# Exponential taper as the optimum wire shape

## Statement

A driver of resistance $R_d$ charges a load $C_L$ through a metal line of length $L$. The line has uniform sheet resistance $r_s$ and uniform capacitance per area $c_a$. Fringe capacitance and inductance are left out. The width $w(x)>0$ is free, and $x$ is measured from the load towards the driver. The Elmore delay $T$ is the sum of every resistance times the capacitance downstream of it:

$$T=R_d\,C(L)+\int_0^L\frac{r_s}{w(x)}\,C(x)\,dx,\qquad C(x)=C_L+c_a\int_0^x w(s)\,ds .$$

Among piecewise continuous widths, $T$ is least for

$$w(x)=\frac{2WC_L}{c_aL}\,e^{2Wx/L},\qquad We^{W}=z,\qquad z=\frac L2\sqrt{\frac{r_sc_a}{R_dC_L}},$$

where $W$ is the positive root. The least delay is

$$T_\infty=R_dC_L\,(1+2W)\,e^{2W}.$$

## Smallest model: two segments

Let the line consist of two uniform segments of length $L/2$, with width $w_1$ at the load and $w_2$ at the driver. A single uniform segment has no width ratio, so two is the smallest number of segments that can show a taper. The optimum is

$$w_1=\frac{2C_L}{c_aL}(q-1),\qquad w_2=q\,w_1,\qquad q(q-1)^2=z^2,\qquad q>1,$$

with the delay

$$T_2=R_dC_L\,(q^3+q^2-q).$$

Setting $q=p^2$ turns the condition into $p^3-p=z$. For $z\ge 2/(3\sqrt3)$ its root above 1 is

$$p=\frac{2}{\sqrt3}\cosh\!\left[\frac13\,\mathrm{arcosh}\frac{3\sqrt3\,z}{2}\right].$$

The capacitances downstream of $x=0,\ L/2,\ L$ are $C_L,\ qC_L,\ q^2C_L$. These three values lie exactly on the exponential $C_Le^{2W_2x/L}$ with $W_2=\ln q$.

**Comparison with the general statement.** Averaging the continuous taper over each half of the line gives the mean widths

$$\bar w_1=\frac{2C_L}{c_aL}(e^W-1),\qquad \bar w_2=e^W\,\bar w_1 .$$

This is the two-segment form with $q$ replaced by $e^W$. What differs is the equation for the ratio: $\sqrt q\,(q-1)=z$ for two segments, and $Q\ln Q=z$ with $Q=e^W$ for the continuous taper.

## Numbers

Take a model line of length 5 mm with a driver of 50 Ω. The assumed parameters are $r_s=$ 0.04 Ω per square, $c_a=$ 0.05 fF/µm² and $C_L=$ 100 fF. Then $z=$ 1.581, $q=$ 2.093 and $W=$ 0.7482.

| Quantity | One uniform segment | Two segments | Continuous taper |
|---|---|---|---|
| Mean width, load half (µm) | 1.26 | 0.874 | 0.891 |
| Mean width, driver half (µm) | 1.26 | 1.83 | 1.88 |
| Ratio of the two | 1 | 2.09 | 2.11 |
| Line plus load capacitance (fF) | 416 | 438 | 447 |
| Elmore delay (ps) | 61.6 | 57.3 | 55.7 |

The continuous taper widens from 0.599 µm at the load to 2.67 µm at the driver. It lowers the delay of the best uniform line by 9.54 %. Two segments obtain 73.9 % of this reduction. All these values belong to the model line with its assumed parameters.

The plot below shows the three optimum width profiles for this line, with $L=$ 5 mm, $R_d=$ 50 Ω, $C_L=$ 100 fF and the same $r_s$ and $c_a$. The continuous taper is narrower than the uniform line near the load and wider near the driver. The two-segment line follows this widening with a single step at $x=L/2$.

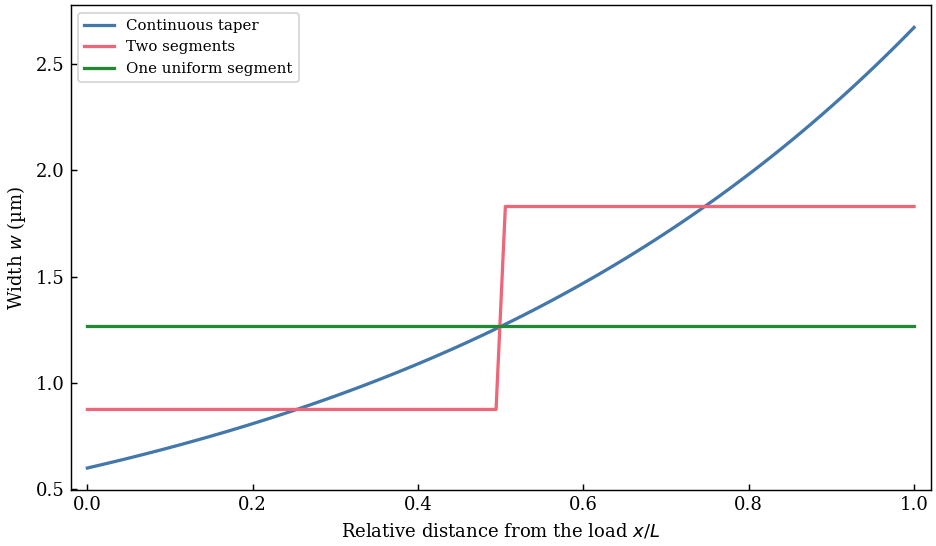

## Proof for the continuous taper

Since $C'(x)=c_aw(x)$, the width can be eliminated. With $u(x)=\ln[C(x)/C_L]$,

$$T=R_dC_Le^{U}+r_sc_a\int_0^L\frac{dx}{u'(x)},\qquad U=u(L),\qquad u(0)=0 .$$

The Cauchy–Schwarz inequality gives

$$\left(\int_0^Lu'\,dx\right)\left(\int_0^L\frac{dx}{u'}\right)\ge L^2 .$$

At fixed $U$ the integral of $1/u'$ is therefore at least $L^2/U$. Equality requires constant $u'=U/L$, hence $C(x)=C_Le^{Ux/L}$. The exponential shape is thus optimal for every prescribed total capacitance.

It remains to minimise

$$T(U)=R_dC_Le^{U}+\frac{r_sc_aL^2}{U}.$$

Both terms are strictly convex for $U>0$, and $T$ grows without bound at both ends of this range, so there is one minimum. Setting $dT/dU=0$ gives

$$U^2e^{U}=\frac{r_sc_aL^2}{R_dC_L}=4z^2 .$$

With $U=2W$ the positive square root is $We^W=z$. The width follows from $w=C'/c_a$. Inserting $r_sc_aL^2=4W^2e^{2W}R_dC_L$ into $T(U)$ gives $T_\infty$. Its driver term is $R_dC_Le^{2W}$, and its line term is $2W$ times as large.

## Proof for two segments, and the limit of many

Divide the line into $N$ uniform segments of length $\ell=L/N$, numbered from the load. Let $C_i$ be the capacitance downstream of the driver-side end of segment $i$, with $C_0=C_L$. Then $C_i=C_{i-1}+c_a\ell w_i$, and segment $i$ contributes

$$\int_0^\ell\frac{r_s}{w_i}\,(C_{i-1}+c_aw_is)\,ds=\frac{r_s\ell}{w_i}\left(C_{i-1}+\frac{c_a\ell w_i}{2}\right).$$

With $C_i=C_{i-1}e^{u_i}$ this equals

$$r_sc_a\ell^2\left(\frac1{e^{u_i}-1}+\frac12\right)=\frac{r_sc_a\ell^2}{2}\coth\frac{u_i}{2}.$$

The function $\coth(u/2)$ is strictly convex for $u>0$. By Jensen's inequality, at fixed $\sum_iu_i$ the sum of these terms is least when all $u_i$ are equal. Successive widths then form a geometric sequence. Writing $\sum_iu_i=2W_N$,

$$T_N=R_dC_Le^{2W_N}+\frac{r_sc_aL^2}{2N}\coth\frac{W_N}{N}.$$

This is again strictly convex in $W_N$, and its stationary point satisfies

$$N\sinh\!\left(\frac{W_N}{N}\right)e^{W_N}=z .$$

- **$N=1$:** $e^{2W_1}=1+2z$. The uniform width is $2zC_L/(c_aL)$, and $T_1=R_dC_L(1+4z+2z^2)$.
- **$N=2$:** with $q=e^{W_2}$ the condition becomes $\sqrt q\,(q-1)=z$. The line term of the delay is $R_dC_L\,z^2(q+1)/(q-1)=R_dC_L\,q(q^2-1)$, which gives the stated $T_2$.
- **$N\to\infty$:** $N\sinh(W_N/N)\to W_N$ at bounded $W_N$, and the condition becomes $We^W=z$.

Because $N\sinh(v/N)>v$ for $v>0$, each $W_N$ lies below $W$. The segmented optimum therefore has a smaller total capacitance than the continuous one. For the model line, $W_2=$ 0.73857 and $W_{10}=$ 0.74781, against $W=$ 0.74821.

The order of the delays also follows. A uniform line is a two-segment line with equal widths, which is not the two-segment optimum, so $T_2<T_1$. A two-segment line is an admissible profile of the continuous problem but not its exponential minimiser, so $T_\infty<T_2$.